\section*{Ammonium bromide haze in a closed wafer carrier: which change matters most?}

Suppose that wafers release ammonia and hydrogen bromide into a closed carrier filled with nitrogen after gate etching. The two gases can combine to a solid salt:
\begin{equation}
\mathrm{NH_3(g)+HBr(g)\rightleftharpoons NH_4Br(s)}.
\end{equation}
This guide changes the supply of gas, the volume and the temperature. At each stop, write down a sign and a rough size before reading on.

\subsection*{The balance behind every prediction}

Premises: the gases are ideal, the salt is pure with unit activity, and its volume is neglected. Outgassing has ended, the gases take part in no other process, and the carrier reaches equilibrium at a uniform temperature. ``Yield'' means all the salt in the carrier, on wafers and walls alike.

Let $a$ and $b$ be the partial pressures of NH$_3$ and HBr before any salt forms, at the reference temperature $T_1$ and volume $V_1$. The dissociation constant is the product of the equilibrium partial pressures over the salt, so here it carries the unit of pressure squared:
\begin{equation}
K(T)=p_{\mathrm{NH_3}}\,p_{\mathrm{HBr}} .
\end{equation}

Now let the carrier have volume $fV_1$ and temperature $tT_1$. Express the amount of salt $n$ as a pressure at reference conditions, $y=nRT_1/V_1$. The gases left over then have partial pressures $(a-y)t/f$ and $(b-y)t/f$. Setting their product equal to $K(T)$ gives
\begin{equation}
(a-y)(b-y)=\kappa,\qquad \kappa=\frac{f^2}{t^2}\,K(tT_1).
\end{equation}

\textbf{Stop.} This quadratic has two roots. Which one is the yield?

At $y=0$ the difference $(a-y)(b-y)-\kappa$ equals $ab-\kappa$. At $y=a$ and at $y=b$ it equals $-\kappa$, which is negative. If $ab>\kappa$, one root therefore lies between zero and the smaller of $a$ and $b$, while the other exceeds both and would require negative gas pressures. The yield is the smaller root:
\begin{equation}
y=\frac{a+b-S}{2},\qquad S=\sqrt{(a-b)^2+4\kappa}.
\end{equation}
If $ab\le\kappa$, any positive yield would push the product $(a-y)(b-y)$ below $\kappa$, so no salt remains at equilibrium. The onset condition is $ab>\kappa$. At $f=t=1$, $\kappa$ is $K(T_1)$ and $y$ is the partial pressure consumed from each gas.

\subsection*{The reference carrier}

Take $T_1=$ 295 K, $V_1=$ 0.03 m$^3$, $a=$ 300 $\mu$Pa and $b=$ 200 $\mu$Pa. The model salt has an assumed dissociation constant $K(T_1)=$ 4000 $\mu$Pa$^2$. The numerical results below belong to this model.

The ratio $ab/K(T_1)$ is 15.0, so salt forms. Its yield is $y=$ 169 $\mu$Pa. With a formula mass $M=$ 97.94 amu, the salt mass is
\begin{equation}
m=\frac{yV_1M}{k_{\mathrm B}T_1},
\end{equation}
or 203 ng. The gas left over contains 131 $\mu$Pa of NH$_3$ and 30.6 $\mu$Pa of HBr.

\subsection*{Change 1: a little more of one gas}

\textbf{Predict.} Add 50 $\mu$Pa of NH$_3$, or instead the same amount of HBr. Which addition makes more salt?

\emph{Reasoning.} Both additions raise the product of the pressures, so both make salt. To compare them, differentiate $(a-y)(b-y)=\kappa$ at fixed $\kappa$:
\begin{equation}
\frac{\partial y}{\partial a}=\frac{b-y}{S},\qquad
\frac{\partial y}{\partial b}=\frac{a-y}{S}.
\end{equation}
The two slopes add up to one. The larger slope belongs to the scarcer gas, because its partner is left over in greater quantity. Here HBr is scarcer: the slopes are 0.190 for NH$_3$ and 0.810 for HBr.

Can the slopes be trusted for a finite step? Differentiate once more:
\begin{equation}
\frac{\partial^2y}{\partial a^2}=\frac{\partial^2y}{\partial b^2}=-\frac{2\kappa}{S^3}<0 .
\end{equation}
Both curves bend downwards, so the slope times the step is an upper bound on the gain. The bounds are 9.50 $\mu$Pa for NH$_3$ and 40.5 $\mu$Pa for HBr.

\emph{Calculation.} The full formula gives gains of 7.52 $\mu$Pa and 37.6 $\mu$Pa. The HBr addition makes 5.01 times as much extra salt.

\subsection*{Change 2: ten times the ammonia}

\textbf{Predict.} Raise $a$ tenfold and leave $b$ alone. Will this beat the small HBr addition of Change 1?

\emph{Reasoning.} Rewrite the balance as
\begin{equation}
b-y=\frac{\kappa}{a-y}.
\end{equation}
More NH$_3$ brings $y$ closer to $b$, but the right-hand side stays positive. The gain is therefore less than the HBr still in the gas, 30.6 $\mu$Pa, however much NH$_3$ is supplied. That ceiling is already below the gain from the small HBr addition.

\emph{Calculation.} The yield rises to 198.6 $\mu$Pa, a gain of 29.2 $\mu$Pa. The small dose of the scarce gas wins.

\subsection*{Change 3: twice the volume, same amounts of gas}

\textbf{Predict.} Put the same amounts of NH$_3$ and HBr into a carrier of volume $2V_1$ at $T_1$. Does the mass of salt stay the same, halve, or do something else?

\emph{Reasoning.} With $f=2$ and $t=1$, $\kappa$ becomes four times $K(T_1)$. The larger space holds more vapour, so there is less salt. For the size, use
\begin{equation}
\frac{\partial y}{\partial\kappa}=-\frac1S,\qquad
\frac{\partial^2y}{\partial\kappa^2}=\frac{2}{S^3}>0 .
\end{equation}
The curve lies above its tangent, so the loss is less than the increase of $\kappa$ divided by $S$, with $S$ taken at the reference state. This bound is 74.4 $\mu$Pa.

\emph{Calculation.} The yield falls to 114 $\mu$Pa, a loss of 55.4 $\mu$Pa. The salt mass is 0.673 times its reference value. The salt vanishes when $f^2K(T_1)=ab$, which gives
\begin{equation}
f_*=\sqrt{\frac{ab}{K(T_1)}} ,
\end{equation}
or 3.87 times the reference volume.

\subsection*{Change 4: half of each gas removed, same volume}

\textbf{Predict.} Remove half of each gas before any salt forms, then close the carrier at $V_1$ and $T_1$. Is the yield halved?

\emph{Reasoning.} The initial pressures $a/2$ and $b/2$ are those of Change 3, but they now fill half its volume. The equilibrium pressures are the same in both cases, so the salt mass is half that of Change 3. Since Change 3 had already lost salt, the new yield is less than half the reference yield.

\emph{Calculation.} The yield is 57.0 $\mu$Pa, which is 0.336 times the reference value. Halving the supply removes more than half the salt because the remaining gases must still maintain the same pressure product $K(T_1)$.

\subsection*{Change 5: a few kelvin warmer or cooler}

\textbf{Predict.} Warm the closed reference carrier by 5 K, or cool it by the same amount. Which step changes the yield more?

\emph{Reasoning.} Let the dissociation enthalpy $\Delta H$ be independent of temperature, with the assumed value 190 kJ/mol. The van 't Hoff equation, $d\ln K/dT=\Delta H/(RT^2)$, integrates to
\begin{equation}
K(tT_1)=K(T_1)\,e^{\eta(1-1/t)},\qquad \eta=\frac{\Delta H}{RT_1}.
\end{equation}
At $f=1$ this gives
\begin{equation}
\kappa=K(T_1)\,\frac{e^{\eta(1-1/t)}}{t^2}.
\end{equation}
The factor $t^{-2}$ accounts for the rise of gas pressure on heating at constant volume. Warming multiplies $\kappa$ by 3.52; cooling multiplies it by 0.272. Warming therefore removes salt and cooling adds it.

For the sizes, treat $y$ as a function of $\ln\kappa$:
\begin{equation}
\frac{\partial y}{\partial\ln\kappa}=-\frac{\kappa}{S},\qquad
\frac{\partial^2y}{\partial(\ln\kappa)^2}=-\frac{\kappa\,[(a-b)^2+2\kappa]}{S^3}<0 .
\end{equation}
The curve now lies below its tangent. The loss on warming is therefore at least $\kappa/S$ at the reference state times the increase of $\ln\kappa$, or 31.2 $\mu$Pa. The gain on cooling is capped by the HBr left in the gas, 30.6 $\mu$Pa. Warming must have the larger effect.

\emph{Calculation.} Warming lowers the yield by 48.1 $\mu$Pa; cooling raises it by 20.7 $\mu$Pa.

\textbf{Stop.} How much warming clears the salt completely? Set $\kappa=ab$ and take logarithms:
\begin{equation}
\eta\left(1-\frac1{t_*}\right)-2\ln t_*=\ln\frac{ab}{K(T_1)} .
\end{equation}
The left-hand side rises with $t_*$ as long as $t_*<\eta/2$, so there is at most one root in that range. It lies 11.0 K above $T_1$.

\subsection*{Change 6: larger volume and warming together}

\textbf{Predict.} Double the volume and also warm the carrier by 5 K. Do the two separate losses add?

\emph{Reasoning.} The factors in $\kappa$ multiply. Together they give 14.1, still below the onset ratio 15.0, so some salt survives. Because $y$ bends downwards as a function of $\ln\kappa$, the warming step costs more salt when it starts from the larger $\kappa$ of the doubled volume. The combined loss must exceed the sum of the separate losses.

\emph{Calculation.} Adding the separate losses would leave 65.9 $\mu$Pa of salt. The full formula leaves 7.59 $\mu$Pa.

Temperature is varied in the plot for carriers of volume $V_1$ and $2V_1$, with the amounts of gas fixed by $a=$ 300 $\mu$Pa and $b=$ 200 $\mu$Pa at reference conditions; a third curve adds the separate effects of volume and temperature. On warming, the full result for $2V_1$ drops below this sum and reaches zero at a smaller temperature rise than the curve for $V_1$.

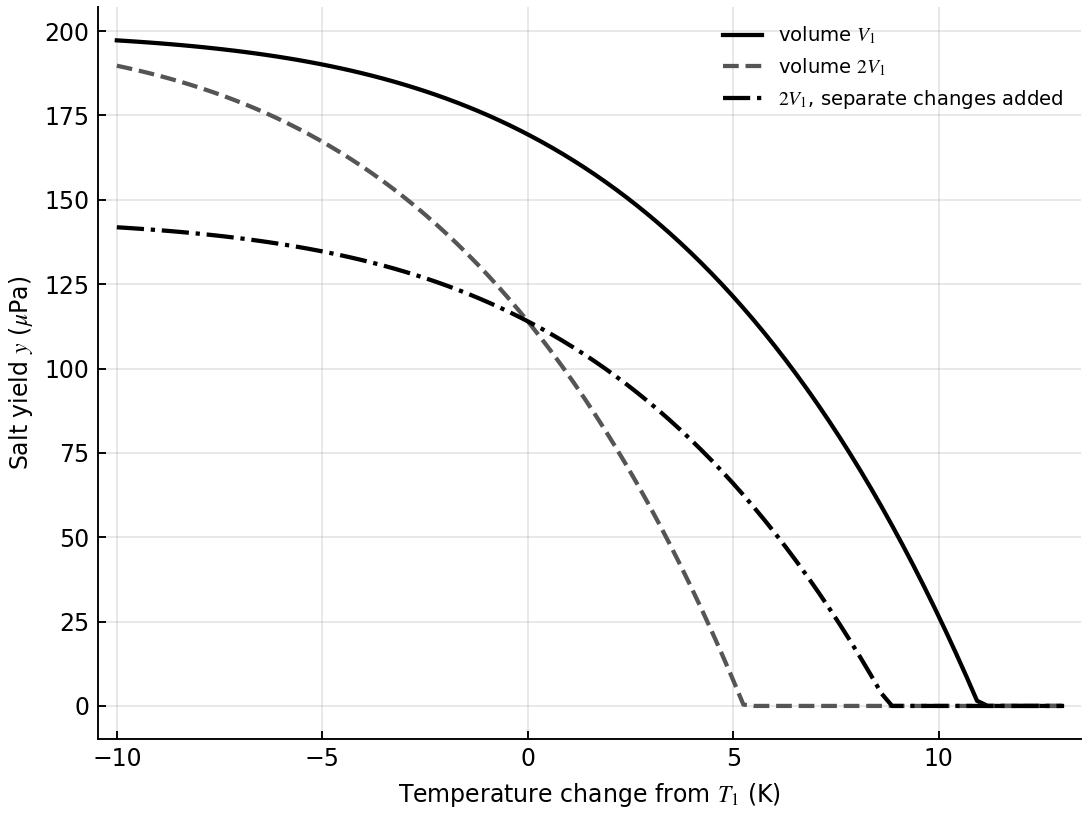

\subsection*{Check your predictions}

\begin{center}
\begin{tabular}{lrr}
Condition & $y$ ($\mu$Pa) & Salt (ng)\\
\hline
Reference & 169.4 & 202.9\\
NH$_3$ raised by 50 $\mu$Pa & 176.9 & 211.9\\
HBr raised by 50 $\mu$Pa & 207.0 & 248.0\\
NH$_3$ raised tenfold & 198.6 & 237.9\\
Volume doubled & 114.0 & 136.5\\
Both gases halved & 57.0 & 68.3\\
Warmer by 5 K & 121.3 & 145.3\\
Cooler by 5 K & 190.1 & 227.7\\
Doubled volume, warmer by 5 K & 7.6 & 9.1
\end{tabular}
\end{center}

Two questions organise all these predictions. Does the change alter the supply of either gas? Does it alter $\kappa$, which fixes the product $(a-y)(b-y)$ while salt is present? While salt is present, more of either gas raises the yield and a larger $\kappa$ lowers it. The slopes and curvatures bound the size before the square root is evaluated.